# First-order cumulant renormalisation of the two-dimensional Ising model

## 1. Premises and conventions

Ising spins $s_i=\pm1$ occupy the $N$ sites of a two-dimensional lattice with periodic boundaries, and $N\to\infty$ at the end. A configuration has the weight $e^{\mathcal H}$, with

$$\mathcal H(s)=K\sum_{\langle ij\rangle}s_is_j+h\sum_i s_i,\qquad Z=\sum_s e^{\mathcal H(s)}. \tag{1}$$

Each nearest-neighbour bond is counted once. The coupling is $K=J/k_BT$ with a ferromagnetic exchange energy $J>0$, and $h$ is the field energy per spin divided by $k_BT$. Primes mark quantities after one blocking step. The results rest on four premises.

**P1 (cells).** The lattice is divided into $N'=N/n$ identical cells of $n$ spins. The cells form a lattice of the original type, with a spacing larger by $b=\sqrt n$. The rotations of a cell carry each of its sites into every other.

**P2 (block rule).** Cell $I$ receives a block spin $S_I=\pm1$ with the weight

$$P(S_I\mid s)=\frac12\Big[1+S_I\,\mathrm{sgn}\Big(\sum_{i\in I}s_i\Big)\Big],\qquad \mathrm{sgn}\,0=0. \tag{2}$$

For odd $n$ this is the majority rule. For even $n$ a tied cell is assigned to either sign with weight $1/2$.

**P3 (truncation).** The bonds inside the cells are summed in full. The bonds between cells and the field are kept to the first cumulant. This is the first-order approximation of Niemeijer and van Leeuwen.

**P4 (scaling).** Blocking leaves the correlation length, measured in a fixed unit, unchanged. The singular behaviour near a fixed point is governed by the linearised recursion, and analytic terms in the free energy do not contribute to it.

## 2. The recursion for a general cell

**Step 1: define the block Hamiltonian.** Let

$$e^{N'g+\mathcal H'(S)}=\sum_s\Big[\prod_I P(S_I\mid s)\Big]e^{\mathcal H(s)}, \tag{3}$$

where $N'g$ collects the part independent of the block spins. By (2), $P(+1\mid s)+P(-1\mid s)=1$. Summing (3) over all block spins therefore gives $Z=e^{N'g}Z'$, with $Z'=\sum_S e^{\mathcal H'(S)}$.

**Step 2: separate the cells.** Write $\mathcal H=\mathcal H_0+V$. Here $\mathcal H_0=\sum_I\mathcal H_I$ contains the bonds inside the cells, and $V$ contains the bonds between cells and the field term. The constrained sum over one cell is

$$Z_0(K)=\sum_{s\ \mathrm{in}\ I}P(S_I\mid s)\,e^{\mathcal H_I}.$$

Reversing $S_I$ together with all spins of the cell changes neither $P$ nor $\mathcal H_I$, so $Z_0$ does not depend on $S_I$. Define the normalised average at fixed block spins by

$$\langle A\rangle_0=Z_0^{-N'}\sum_s A(s)\prod_I P(S_I\mid s)\,e^{\mathcal H_I}. \tag{4}$$

The logarithm of (3) then reads

$$N'g+\mathcal H'(S)=N'\ln Z_0+\ln\langle e^V\rangle_0. \tag{5}$$

**Step 3: truncate.** Expanding the exponential and the logarithm in a counting parameter $\lambda$ gives

$$\ln\langle e^{\lambda V}\rangle_0=\lambda\langle V\rangle_0+\frac{\lambda^2}{2}\big(\langle V^2\rangle_0-\langle V\rangle_0^2\big)+\dots$$

By P3 we keep the first term and set $\lambda=1$. Since the field is part of $V$, products of $h$ with a bond between cells are dropped with the higher cumulants.

**Step 4: evaluate the first cumulant.** The weight in (4) is a product over cells, so spins in different cells are independent:

$$\langle s_is_j\rangle_0=\langle s_i\rangle_0\langle s_j\rangle_0\qquad(i\in I,\ j\in I',\ I\ne I').$$

The reversal used in Step 2 shows that $\langle s_i\rangle_0$ is odd in $S_I$. By P1 it has the same value on every site of the cell. Hence

$$\langle s_i\rangle_0=a(K)\,S_I, \tag{6}$$

where $a$ is the mean spin of a cell with $S_I=+1$. Suppose that $r$ bonds join each pair of adjacent cells and that no bond joins more distant cells. Then

$$\langle V\rangle_0=rKa^2\sum_{\langle II'\rangle}S_IS_{I'}+nah\sum_I S_I.$$

This has the form (1). Inserting it in (5) and comparing coefficients gives

$$K'=rK\,a(K)^2,\qquad h'=n\,a(K)\,h,\qquad g=\ln Z_0(K). \tag{7}$$

## 3. Three-spin cells on the triangular lattice

**Step 5: count the bonds.** Take two unit lattice vectors at an angle $\pi/3$. A vector with components $(p,q)$ in this basis has the squared length $p^2+pq+q^2$. The sites with $p-q$ divisible by 3 form a triangular superlattice, spanned by $(1,1)$ and $(-1,2)$, both of length $\sqrt3$.

Attach to each superlattice point the triangle with offsets $(0,0)$, $(1,0)$ and $(0,1)$. These offsets represent the three residues of $p-q$ modulo 3, so each site belongs to one cell. Thus $n=3$ and $b=\sqrt3$.

Of the nine site pairs between the cell at the origin and the cell at $(1,1)$, two are at unit distance: the site $(1,1)$ is bonded to $(1,0)$ and to $(0,1)$. Superlattice translations and rotations by $2\pi/3$ about a cell centre preserve the tiling, so each of the six adjacent cells is joined by two bonds. Each spin has four neighbours outside its cell, so 12 bonds leave a cell, and the six adjacent cells account for all of them. Hence $r=2$.

**Step 6: sum over one cell.** With $\mathcal H_I=K(s_1s_2+s_2s_3+s_3s_1)$, the states belonging to $S_I=+1$ are:

| State | Number | $\mathcal H_I/K$ | Mean spin |
|---|---|---|---|
| three up | 1 | $3$ | $1$ |
| two up, one down | 3 | $-1$ | $1/3$ |

With the abbreviation $x=e^{4K}$,

$$Z_0=e^{3K}+3e^{-K},\qquad a=\frac{e^{3K}+e^{-K}}{e^{3K}+3e^{-K}}=\frac{x+1}{x+3}. \tag{8}$$

The recursion (7) becomes

$$\boxed{K'=2\left(\frac{e^{4K}+1}{e^{4K}+3}\right)^{2}K,\qquad h'=3\,\frac{e^{4K}+1}{e^{4K}+3}\,h.} \tag{9}$$

**Step 7: find the fixed points.** The line $h=0$ maps into itself, and $K=0$ is a fixed point on it. From (8),

$$\frac{da}{dK}=\frac{8x}{(x+3)^2}>0,$$

so $K'/K=2a^2$ rises monotonically from $1/2$ at $K\to0$ to $2$ at $K\to\infty$. There is therefore a single fixed point with $0<K^*<\infty$, at $a=1/\sqrt2$. Solving $\sqrt2\,(x+1)=x+3$ gives

$$x^*=\frac{3-\sqrt2}{\sqrt2-1}=1+2\sqrt2,\qquad \boxed{K^*=\tfrac14\ln\big(1+2\sqrt2\big)=0.336.} \tag{10}$$

Below $K^*$ each step lowers the coupling, and the iterates tend to the disordered limit $K=0$. Above $K^*$ each step raises it, and the iterates tend to the ordered limit $K=\infty$. Thus $K^*$ is the critical coupling of the truncated recursion.

The Kramers–Wannier duality, combined with the star–triangle relation, pairs zero-field triangular models whose couplings obey $(e^{4K}-1)(e^{4\tilde K}-1)=4$. Given a single transition, the untruncated model is critical at the self-dual point $K_c=\tfrac14\ln3=0.275$. The value (10) exceeds this by 22 per cent.

## 4. Eigenvalues and exponents

**Step 8: linearise.** Put $t=K-K^*$. In (7), $K'$ does not depend on $h$, and $\partial h'/\partial K$ vanishes at $h=0$. The linearised map is therefore diagonal: $t'=\Lambda_t t$ and $h'=\Lambda_h h$. For $r=2$ the fixed-point condition is $2a^2=1$, which gives

$$\Lambda_t=\Big[2a^2+4aK\frac{da}{dK}\Big]_{K^*}=1+2\Big[K\frac{d\ln a}{dK}\Big]_{K^*},\qquad \Lambda_h=n\,a(K^*)=\frac{n}{\sqrt2}. \tag{11}$$

Define the scaling exponents by $\Lambda_t=b^{y_t}$ and $\Lambda_h=b^{y_h}$.

**Step 9: obtain the critical exponents.** Let $\xi$ be the zero-field correlation length in units of the current lattice spacing. By P4, $\xi(t)=b\,\xi(\Lambda_t t)$. Iterate $\ell$ times, until $\Lambda_t^\ell|t|$ reaches a fixed small value $t_0$. Then

$$\xi\propto b^\ell=(t_0/|t|)^{1/y_t},\qquad\text{so}\qquad \xi\propto|t|^{-\nu},\quad \nu=\frac1{y_t}=\frac{\ln b}{\ln\Lambda_t}. \tag{12}$$

For $\phi=N^{-1}\ln Z$, Step 1 and (7) give

$$\phi(K,h)=b^{-2}\big[\ln Z_0(K)+\phi(K',h')\big].$$

The term $\ln Z_0$ is analytic for real $K$, since $Z_0$ is a finite sum of positive exponentials. By P4 the singular part obeys $\phi_s(t,h)=b^{-2}\phi_s(\Lambda_t t,\Lambda_h h)$. Iterating at $t=0$ gives $\phi_s\propto|h|^{2/y_h}$. The singular part of the magnetisation $\partial\phi/\partial h$ then scales in magnitude as $|h|^{1/\delta}$, with

$$\delta=\frac{y_h}{2-y_h}. \tag{13}$$

**Step 10: evaluate for the triangular lattice.** From (8) and (10),

$$\frac{d\ln a}{dK}\Big|_{K^*}=\frac{8x^*}{(x^*+1)(x^*+3)}=\frac{8(1+2\sqrt2)}{16+12\sqrt2}=8-5\sqrt2.$$

With $n=3$, equation (11) gives

$$\boxed{\Lambda_t=1+\tfrac12\big(8-5\sqrt2\big)\ln\big(1+2\sqrt2\big)=1.62,\qquad \Lambda_h=\frac3{\sqrt2}=2.12.}$$

With $b=\sqrt3$, the exponents are

$$y_t=0.882,\qquad \nu=1.13,\qquad y_h=2-\frac{\ln2}{\ln3}=1.37,\qquad \delta=2.17.$$

## 5. Numerical illustration: four-spin cells on the square lattice

Divide the square lattice into $2\times2$ cells, so that $n=4$ and $b=2$. Eight bonds leave a cell, two to each of its four adjacent cells, so again $r=2$. Numbering the spins around the cell,

$$\mathcal H_I=K(s_1s_2+s_2s_3+s_3s_4+s_4s_1).$$

Six of the 16 cell states are ties, which rule (2) breaks with weight $1/2$ for each sign. This rule respects spin reversal and the rotations of the cell, so (6) and (7) apply. The states contributing to $S_I=+1$ are:

| State | Number | $P$ | $\mathcal H_I/K$ | Mean spin |
|---|---|---|---|---|
| four up | 1 | $1$ | $4$ | $1$ |
| three up | 4 | $1$ | $0$ | $1/2$ |
| two adjacent spins up | 4 | $1/2$ | $0$ | $0$ |
| two diagonal spins up | 2 | $1/2$ | $-4$ | $0$ |

The ties add to $Z_0$ but not to the numerator of $a$. With $x=e^{4K}$ as before,

$$Z_0=x+6+\frac1x,\qquad a=\frac{x+2}{Z_0}=\frac{x(x+2)}{x^2+6x+1},\qquad K'=2a^{2}K,\qquad h'=4ah. \tag{14}$$

Differentiation with $d/dK=4x\,d/dx$ gives

$$\frac{d\ln a}{dK}=\frac{8(2x^2+x+1)}{(x+2)(x^2+6x+1)}>0. \tag{15}$$

Thus $a$ rises monotonically from $3/8$ to $1$ and passes $1/\sqrt2$ once. The condition $a=1/\sqrt2$ is the quadratic

$$(\sqrt2-1)\,x^2-(6-2\sqrt2)\,x-1=0,$$

whose positive root gives

$$x^*=(\sqrt2+1)\Big(3-\sqrt2+\sqrt{10-5\sqrt2}\Big)=7.960,\qquad K^*=\tfrac14\ln x^*=0.5186.$$

Iterating (14) shows the flow away from this point on both sides:

| Start | After one step | After two steps | After three steps |
|---|---|---|---|
| 0.50 | 0.482 | 0.448 | 0.387 |
| 0.54 | 0.562 | 0.611 | 0.720 |

The Kramers–Wannier duality of the zero-field square lattice is $(e^{2K}-1)(e^{2\tilde K}-1)=2$. Given a single transition, it fixes $K_c=\tfrac12\ln(1+\sqrt2)=0.4407$, which $K^*$ exceeds by 18 per cent.

Compared with the exact critical couplings, the fixed points of the truncated recursion lie at larger $K$ on both lattices, as the plot of $K'/K=2a^2$ from (9) and (14) at $h=0$ shows. Each curve rises through $K'/K=1$ once, at $K^*=0.336$ for the triangular lattice and $K^*=0.5186$ for the square lattice, so blocking lowers the coupling to the left of the crossing and raises it to the right. At the exact values $K_c=0.275$ and $0.4407$, marked by the vertical lines, the respective curve is still below 1, and the truncated recursion carries the critical model towards the disordered limit.

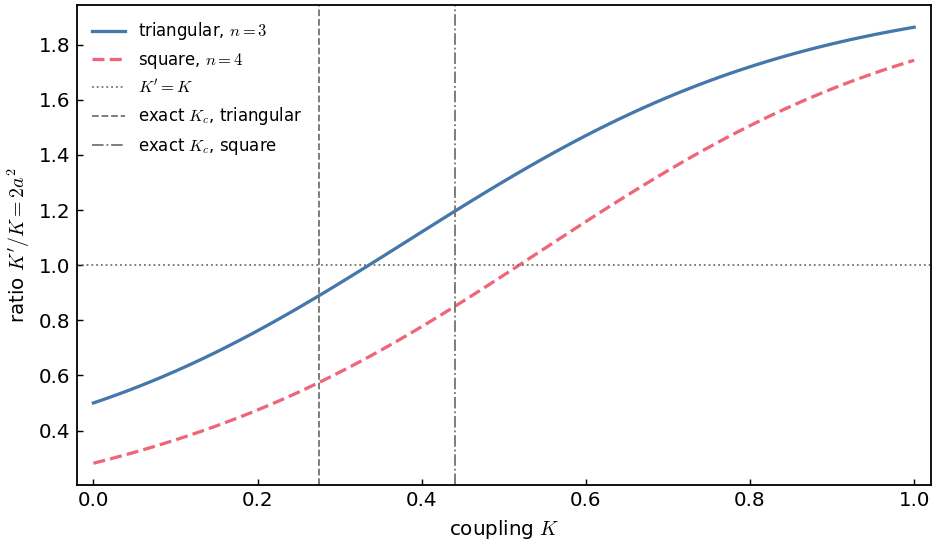

At $x^*$, equation (15) gives $d\ln a/dK=0.972$. Equations (11) to (13), with $n=4$ and $b=2$, then give the results of P1–P4 for the square lattice:

$$\boxed{\Lambda_t=2.008,\qquad y_t=1.006,\qquad \nu=0.994,\qquad \Lambda_h=2\sqrt2=2.83,\qquad y_h=\tfrac32,\qquad \delta=3.}$$